Surface plasmon field and the image potential in grazing reflection

Take a Drude metal in z < 0 and vacuum in z > 0, without retardation, damping or plasmon dispersion. An electron of charge −e (e > 0) and kinetic energy E = 5000 eV meets the surface at a grazing angle α = 3° and is reflected at the plane z = 0. The metal is a model of aluminium with an assumed surface plasmon energy ħωs = 10 eV. At what angle to the surface does the electron arrive at z = 0?

The quantised field

Let A be the surface area, q and r in-plane vectors, and q = |q|. The surface mode has ε(ωs) = −1, so ωs = ωp/√2. Write its potential as

φ = Σ_q c_q e^(−q|z|) [e^(iq·r) a_q + h.c.].

In the ground state, one mode holds the field energy (ε₀/2) A · 2q²c_q² ∫ e^(−2q|z|) dz = ε₀qA c_q². The potential energy of a Drude oscillator is its field energy, and this is half of the zero-point energy ħωs/2. Hence

c_q² = ħωs/(4ε₀qA).

Wrong attempt

The following argument is wrong.

(W1) A charge at height z adds −e c_q e^(−qz)(a_q + a_q†) to each oscillator, with the phase absorbed in a_q. Completing the square lowers its energy by e²c_q² e^(−2qz)/(ħωs).

(W2) Summing over all q gives the electron's potential energy at every height:

V(z) = −(e²/8πε₀) ∫₀^∞ e^(−2qz) dq = −e²/(16πε₀z).

(W3) As z → 0 the normal kinetic energy E sin²α − V(z) grows without bound, while the parallel energy stays E cos²α. The electron therefore arrives perpendicular to the surface.

The symptom

The answer is the same for every grazing angle and every beam energy. The energy gain is infinite, and so is the energy e²/(16πε₀z) stored in the displaced oscillators as z → 0. At z = 0 each interval dq contributes equally, so the divergence comes from arbitrarily large q.

The faulty line

The fault is in (W2). The shift in (W1) holds for a charge at rest, but this electron moves along the surface with velocity v and drives mode q at the frequency q·v. For large q this frequency can exceed ωs, and the static displacement no longer applies.

Mended derivation

Hold v constant, and at each height use the steady response to parallel motion. The equation of motion

i da_q/dt = ωs a_q − (e c_q/ħ) e^(−qz) e^(−iq·vt)

has the steady solution

a_q = (e c_q/ħ) e^(−qz) e^(−iq·vt)/(ωs − q·v).

The normal force that follows from it is −dV/dz, with

V(z) = −Σ_q e²c_q² e^(−2qz)/[ħ(ωs − q·v)],

where infinitesimal damping selects the principal value. Put κ = qv/ωs and let θ be the angle between q and v. With t = tan(θ/2),

dθ/(1 − κ cos θ) = 2dt/[1 − κ + (1 + κ)t²].

The average over θ is therefore 1/√(1 − κ²) for κ < 1. For κ > 1 the principal value is zero. The velocity thus cuts the sum off at q = ωs/v:

V(z) = −(e²/8πε₀) ∫₀^(ωs/v) e^(−2qz) dq/√(1 − q²v²/ωs²).

Substituting q = (ωs/v) sin t gives

V(z) = −(e²ωs/8πε₀v) ∫₀^(π/2) e^(−(2ωs z/v) sin t) dt,

V(0) = −e²ωs/(16ε₀v).

For z > 0 the limit v → 0 restores −e²/(16πε₀z). At z = 0 that limit diverges, so a slow electron needs another cutoff. In second order, an electron at rest in the plane, held at height z but free to recoil along the surface, has ħωs + ħ²q²/2m in place of ħωs. This gives V(0) = −e²Q/(16ε₀), with Q = √(2mωs/ħ).

Size of the error

With the non-relativistic speed v = √(2E/m) cos α, the gain at z = 0 is 0.410 eV instead of infinity. The arrival angle follows from

tan α₀ = √[(E sin²α + |V(0)|)/(E cos²α)],

which gives α₀ = 3.04° instead of perpendicular arrival.

For a comparison at finite height, take z = 0.0835 nm, where the static formula gives a gain equal to the work function of Al(100), 4.31 eV (compiled value, Tran 2019). The mended gain there is 0.395 eV, so the static formula is too large by a factor of 10.9.

Height z is varied in the plot of the energy gain −V(z), with E = 5000 eV, α = 3° and ħωs = 10 eV held fixed. Far from the surface the static and mended results nearly coincide. Towards the surface the static gain keeps growing, while the mended one levels off at |V(0)| = 0.410 eV.

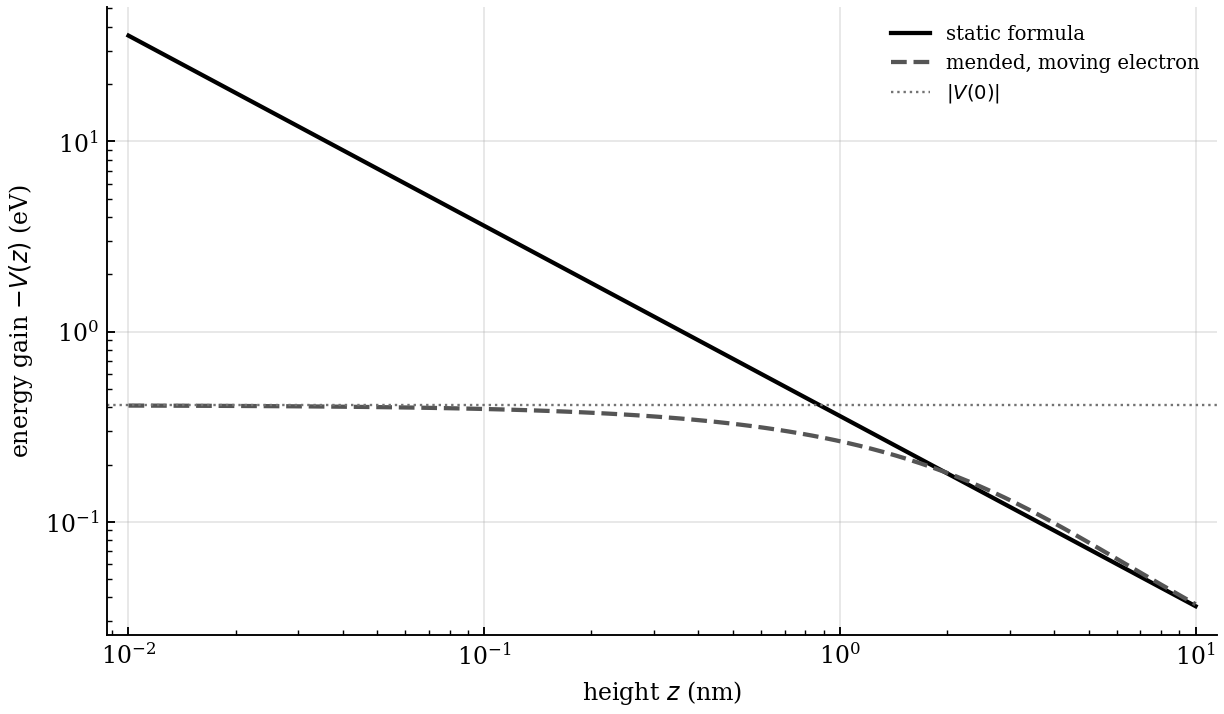

Plasmon losses

Now prescribe the classical path z = v_z|t| with constant v_z = √(2E/m) sin α and constant v. Each mode, initially in its ground state, ends in a coherent state with mean number

|β_q|² = (e²c_q²/ħ²) {2qv_z/[q²v_z² + (ωs − q·v)²]}².

Pairing the directions θ and θ + π extends the radial integral to the whole line:

∫ q² dq/[q²v_z² + (ωs − qv cos θ)²]² = π/(2ωs v_z³).

The sum over modes is then

N = Σ_q |β_q|² = e²/(8ε₀ħv_z).

The modes are independent, so the total number n of plasmons has the Poisson distribution P_n = e^(−N) Nⁿ/n!. Here N = 1.57, and the probability of reflection without a plasmon loss is P₀ = 0.209.